\section{Wafer magnification after flattening a uniformly stressed film}

A film under tension contracts the wafer that carries it. When the wafer is flattened for exposure its bending disappears, but a uniform in-plane contraction remains and displaces every alignment mark in proportion to its distance from the wafer centre. This section derives that displacement and expresses it through the curvature of the free wafer.

\subsection{Premises and conventions}

The wafer is a circular plate of radius $a$ and thickness $h$, with Young's modulus $E$ and Poisson ratio $\nu$. Polar coordinates $(r,\theta)$ lie in its mid-plane, and $z$ runs from $-h/2$ at the back to $+h/2$ at the front. The derivation rests on the following premises.
\begin{enumerate}
\item The bare wafer is flat and free of stress. Displacements are measured from this state, in which the marks were printed at their design positions.
\item A film of thickness $t\ll h$ covers the whole front surface. Its in-plane stress $s$ is uniform and equal in all in-plane directions, with $s>0$ for tension. Results are kept to first order in $t/h$.
\item The wafer obeys linear elasticity and linear thin-plate theory: normals to the mid-plane stay straight and normal, terms quadratic in the slope are omitted, and $\sigma_{zz}=0$.
\item The free wafer carries no external load; gravity is omitted.
\item The flattening chuck supplies the normal forces and the rim couple that hold the deflection at zero. It exerts no in-plane force, and the rim is free to move in the plane.
\end{enumerate}
The radial displacement $u$ is positive outward. The centre of the wafer is held fixed, which removes rigid translation.

\subsection{The flattened wafer}

With zero deflection, the displacement does not depend on $z$. By axial symmetry it is a radial function $u(r)$, and the strains are
\begin{equation}
\varepsilon_r=\frac{du}{dr},\qquad \varepsilon_\theta=\frac{u}{r}.
\label{eq:strains}
\end{equation}
Hooke's law with $\sigma_{zz}=0$ gives the wafer stresses. Multiplying them by $h$ and adding the film force per unit length, $st$, gives the in-plane force resultants of the stack:
\begin{align}
N_r&=\frac{Eh}{1-\nu^2}\left(\frac{du}{dr}+\nu\frac{u}{r}\right)+st,
\label{eq:Nr}\\
N_\theta&=\frac{Eh}{1-\nu^2}\left(\frac{u}{r}+\nu\frac{du}{dr}\right)+st.
\label{eq:Nt}
\end{align}
Since the chuck exerts no in-plane force, radial equilibrium of an element of the stack reads
\begin{equation}
\frac{dN_r}{dr}+\frac{N_r-N_\theta}{r}=0.
\label{eq:equil}
\end{equation}
The film term is constant, so its derivative vanishes, and it cancels in $N_r-N_\theta$. For the wafer terms,
\begin{align}
\frac{d}{dr}\left(\frac{du}{dr}+\nu\frac{u}{r}\right)
&=\frac{d^2u}{dr^2}+\frac{\nu}{r}\frac{du}{dr}-\frac{\nu u}{r^2},\\
\frac{1}{r}\left[(1-\nu)\frac{du}{dr}-(1-\nu)\frac{u}{r}\right]
&=\frac{1-\nu}{r}\frac{du}{dr}-\frac{(1-\nu)u}{r^2}.
\end{align}
In the sum the terms in $\nu$ cancel, and equation~\eqref{eq:equil} becomes
\begin{equation}
\frac{d^2u}{dr^2}+\frac{1}{r}\frac{du}{dr}-\frac{u}{r^2}=0.
\label{eq:ode}
\end{equation}
The trial function $r^p$ gives $p(p-1)+p-1=p^2-1=0$, so the general solution is $u=c_1r+c_2/r$. A finite displacement at the centre requires $c_2=0$. Both strains then equal $c_1$, and
\begin{equation}
N_r=\frac{Eh}{1-\nu^2}(1+\nu)c_1+st=\frac{Eh}{1-\nu}c_1+st.
\end{equation}
The free rim requires $N_r(a)=0$. This fixes $c_1$, which is the magnification $m$:
\begin{equation}
u(r)=m r,\qquad m=-\frac{(1-\nu)st}{Eh}.
\label{eq:flat}
\end{equation}
A tensile film gives $m<0$, a contraction. The film enters through the product $st$, and the wafer through $h$ and the biaxial modulus
\begin{equation}
B=\frac{E}{1-\nu},\qquad m=-\frac{st}{Bh}.
\label{eq:B}
\end{equation}

\subsection{The curvature of the free wafer}

Without the chuck the wafer bends. Let its deflection, positive toward the film side, be
\begin{equation}
w(r)=\tfrac12\kappa r^2,
\end{equation}
so that $\kappa>0$ means a surface concave on the film side. Let the mid-plane displacement be $er$. Because normals stay normal, a point at height $z$ has radial displacement $er-z\,dw/dr=(e-\kappa z)r$. The strain is therefore equal in all in-plane directions:
\begin{equation}
\varepsilon(z)=e-\kappa z,\qquad \sigma(z)=B(e-\kappa z).
\label{eq:bentstrain}
\end{equation}
The force and moment resultants are uniform and equal in all in-plane directions, so they satisfy plate equilibrium in the interior. The free rim requires both to vanish. The force condition is
\begin{equation}
\int_{-h/2}^{h/2}B(e-\kappa z)\,dz+st=Bhe+st=0,
\label{eq:force}
\end{equation}
which gives $e=-st/(Bh)=m$. For the moment about the mid-plane, the lever arm of the film is $(h+t)/2$, which is $h/2$ to the order retained:
\begin{equation}
\int_{-h/2}^{h/2}B(e-\kappa z)z\,dz+\frac{sth}{2}
=-\frac{B\kappa h^3}{12}+\frac{sth}{2}=0.
\label{eq:moment}
\end{equation}
Hence
\begin{equation}
\kappa=\frac{6st}{Bh^2}=\frac{6(1-\nu)st}{Eh^2},
\label{eq:stoney}
\end{equation}
which is Stoney's formula. The assumed deflection satisfies all equations and boundary conditions. Since the elastic energy is positive definite, the linear problem has one solution up to rigid motion, and this is it.

\subsection{Displacement in terms of curvature}

Equation~\eqref{eq:stoney} gives $st/(Bh)=\kappa h/6$. Substitution into equation~\eqref{eq:B} yields
\begin{equation}
u(r)=-\frac{\kappa h}{6}\,r,\qquad |u(r)|=\frac{K h r}{6},\qquad K=|\kappa|.
\label{eq:result}
\end{equation}
Film stress, film thickness and elastic constants have dropped out: the free-wafer curvature and the wafer thickness determine the displacement.

Since $\kappa h=-6m$, the strain at the front surface of the free wafer is
\begin{equation}
\varepsilon(h/2)=m-\frac{\kappa h}{2}=m+3m=4m.
\label{eq:front}
\end{equation}
Flattening removes the bending part $3m$ and leaves the membrane part $m$.

The plot below shows the in-plane strain through the wafer thickness, from the back at $z=-h/2$ to the front at $z=h/2$, in units of $m$; in this form it holds for any film stress, film thickness and elastic constants within the premises. The free wafer's strain runs from $-2m$ at the back to $4m$ at the front, while that of the flattened wafer is $m$ throughout. The two lines cross at the mid-plane, whose strain flattening leaves unchanged.

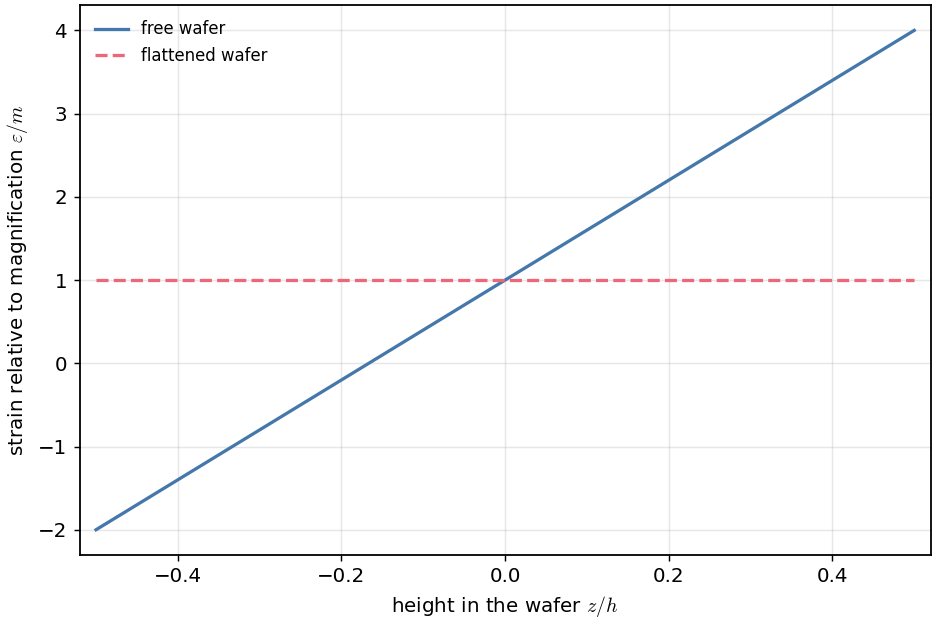

\subsection{An energy check}

The same results follow from a minimum principle. For equal strains in both in-plane directions, the wafer's energy density is $\tfrac12(\sigma\varepsilon+\sigma\varepsilon)=B\varepsilon^2$. A film at fixed stress $s$ contributes $2st\,\varepsilon(h/2)$ per unit area. The total per unit area is
\begin{equation}
W(e,\kappa)=Bhe^2+\frac{Bh^3\kappa^2}{12}+2st\left(e-\frac{\kappa h}{2}\right).
\label{eq:energy}
\end{equation}
Its derivatives are
\begin{equation}
\frac{\partial W}{\partial e}=2Bh(e-m),\qquad
\frac{\partial W}{\partial\kappa}=\frac{Bh^3}{6}\left(\kappa-\frac{6st}{Bh^2}\right).
\end{equation}
Setting both to zero reproduces the free wafer. The energy contains no product $e\kappa$, so holding $\kappa=0$ leaves the minimum in $e$ at $m$. Flattening therefore does not change the mid-plane strain.

\subsection{One film stress for both states}

The wafer strain alters the film stress. Let $s_0$ be the film stress at zero wafer strain and $B_f$ the film's biaxial modulus. In the flattened state the film stress is $s_0+B_fm$, and force balance reads
\begin{equation}
(s_0+B_fm)t+Bhm=0,\qquad m=-\frac{s_0t}{Bh+B_ft}.
\label{eq:stiff}
\end{equation}
At fixed $B_f/B$ this tends to $-s_0t/(Bh)$ as $t/h\to0$. By equation~\eqref{eq:front}, the film strain in the free state is $4m$ to leading order. The relative changes of film stress are thus
\begin{equation}
\frac{B_fm}{s_0}\simeq-\frac{B_ft}{Bh}\ \text{(flat)},\qquad
\frac{4B_fm}{s_0}\simeq-\frac{4B_ft}{Bh}\ \text{(free)}.
\end{equation}
Both are of order $t/h$. They change $m$ and $\kappa$ at second order, so one value $s$ serves in equations~\eqref{eq:flat} and~\eqref{eq:stoney}.

\subsection{Consequence for overlay}

A mark with design position $\mathbf{x}=(x,y)$ lies at $(1+m)\mathbf{x}$ on the flattened wafer. Its displacement components are $u_x=mx$ and $u_y=my$, an equal magnification of both axes without rotation or shear. Define the overlay vector as the position of the new pattern minus that of the old one. A new layer exposed at its design coordinates gives
\begin{equation}
\mathbf{d}=\mathbf{x}-(1+m)\mathbf{x}=-m\mathbf{x},
\label{eq:overlay}
\end{equation}
which points outward for a tensile film. Scaling the exposure coordinates by $1+m$ makes $\mathbf{d}$ vanish at every position.

\subsection{Silicon nitride on a silicon wafer}

Take a silicon wafer of thickness 775 $\mu$m and radius 150 mm, with an assumed (001) surface. Silicon is cubic, so $B$ must be found from its elastic constants. For equal in-plane strains $\varepsilon$ along the cube axes, the condition $\sigma_{zz}=2C_{12}\varepsilon+C_{11}\varepsilon_{zz}=0$ gives $\varepsilon_{zz}=-2C_{12}\varepsilon/C_{11}$. The in-plane stress is then
\begin{equation}
\sigma=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_{zz}=B\varepsilon,\qquad
B=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.
\label{eq:cubic}
\end{equation}
Equal normal components without shear keep this form under any rotation about $z$. The strain fields found above therefore satisfy the same force and moment conditions in the (001) wafer, with this $B$ in place of $E/(1-\nu)$.

The compiled values $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (Oses 2018) give $B=180$ GPa. The model nitride film has an assumed tensile stress of 1 GPa and an assumed thickness of 100 nm, hence a force per unit length of 100 N/m. Equation~\eqref{eq:B} gives
\begin{equation}
m=-\frac{st}{Bh}=-0.716\ \text{parts per million}.
\end{equation}
For a mark at $r=140$ mm the displacement on the flattened wafer is
\begin{equation}
u=mr=-100\ \text{nm},
\end{equation}
directed toward the centre.

The free wafer has curvature $K=6st/(Bh^2)=5.54\ \mathrm{km^{-1}}$, a radius of curvature of 180 m. Its rim stands $Ka^2/2=62.4$ $\mu$m above its centre, less than a tenth of the wafer thickness. Inserting this curvature into equation~\eqref{eq:result} gives $|u|=Khr/6=100$ nm, in agreement with the direct calculation. A next layer exposed without magnification correction would be displaced outward from the mark by this amount.